# The temperature of crystal B

Hi Nilufar,

Use 400 K for crystal B. You can get this from panel (d) with a ruler along the energy axis, without using the vertical scale. The curves are calculated for model indirect-gap crystals with one phonon energy $\hbar\Omega$ and no electron-hole attraction.

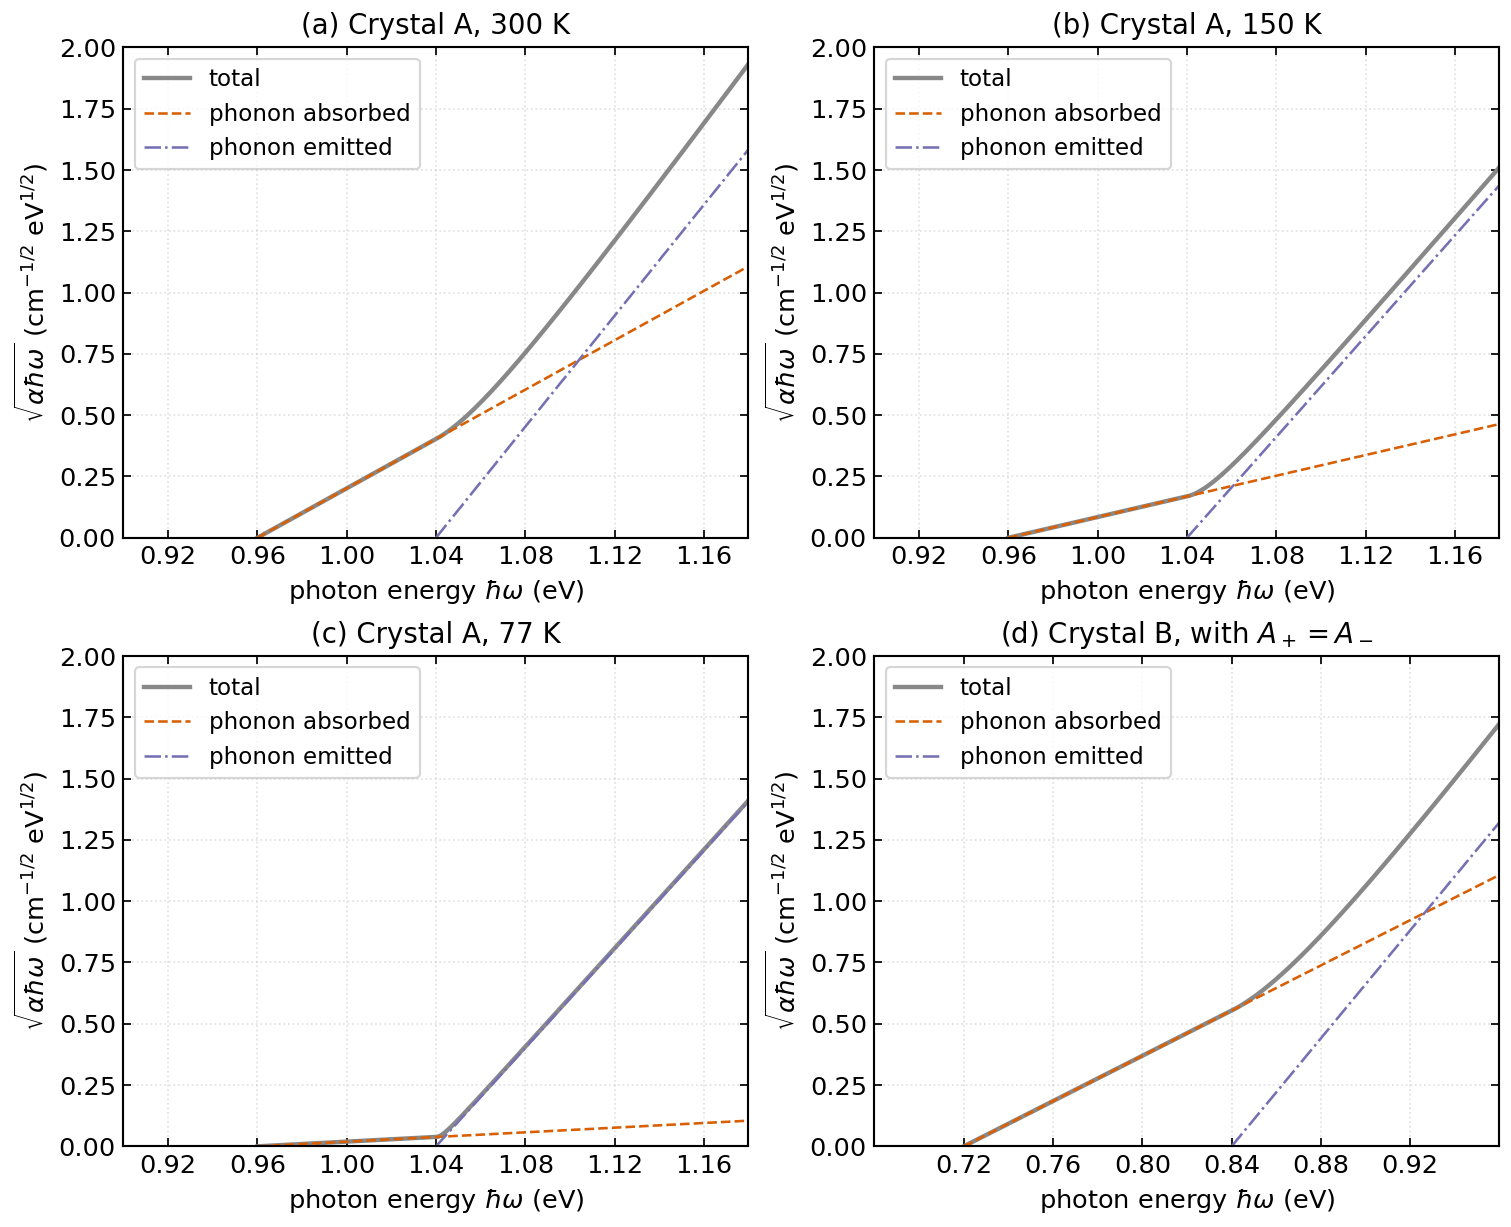

A photon can be absorbed with the help of a phonon already present, at a rate proportional to the mean phonon number $n$. Or it can create a phonon, at a rate proportional to $n+1$. In thermal equilibrium $(n+1)/n=e^{\hbar\Omega/k_BT}$, so the two slopes contain the temperature. Because the plot shows a square root, the slopes must be squared.

Where the dashed and dash-dotted lines cross, they have the same height. Their slopes are then inversely proportional to the horizontal distances from their feet to the crossing. Call these distances $L_+$ (dashed, phonon absorbed) and $L_-$ (dash-dotted, phonon emitted):

$$e^{\hbar\Omega/k_BT}=\frac{A_+}{A_-}\left(\frac{L_+}{L_-}\right)^2$$

$A_+$ and $A_-$ are the electronic strengths of the two processes. The feet lie at the gap minus and plus $\hbar\Omega$, so half their separation is the phonon energy.

**Check on panel (a).** The crossing is near 1.104 eV, so $L_+=0.144$ eV and $L_-=0.064$ eV. Crystal A has $A_-/A_+=1.076$, which gives $e^{\hbar\Omega/k_BT}=4.70$. With $\hbar\Omega=0.04$ eV, $T=300$ K, as labelled. Setting the strengths equal would have given 286 K.

**Now panel (d).** Here the strengths are equal, as the title says. Read the two feet and the crossing, find $\hbar\Omega$, and solve for $T$ with $k_B=8.617\times10^{-5}$ eV/K. You should land close to 400 K; misplacing the crossing by 0.003 eV shifts the result by about 10 K.

Best,
Tomás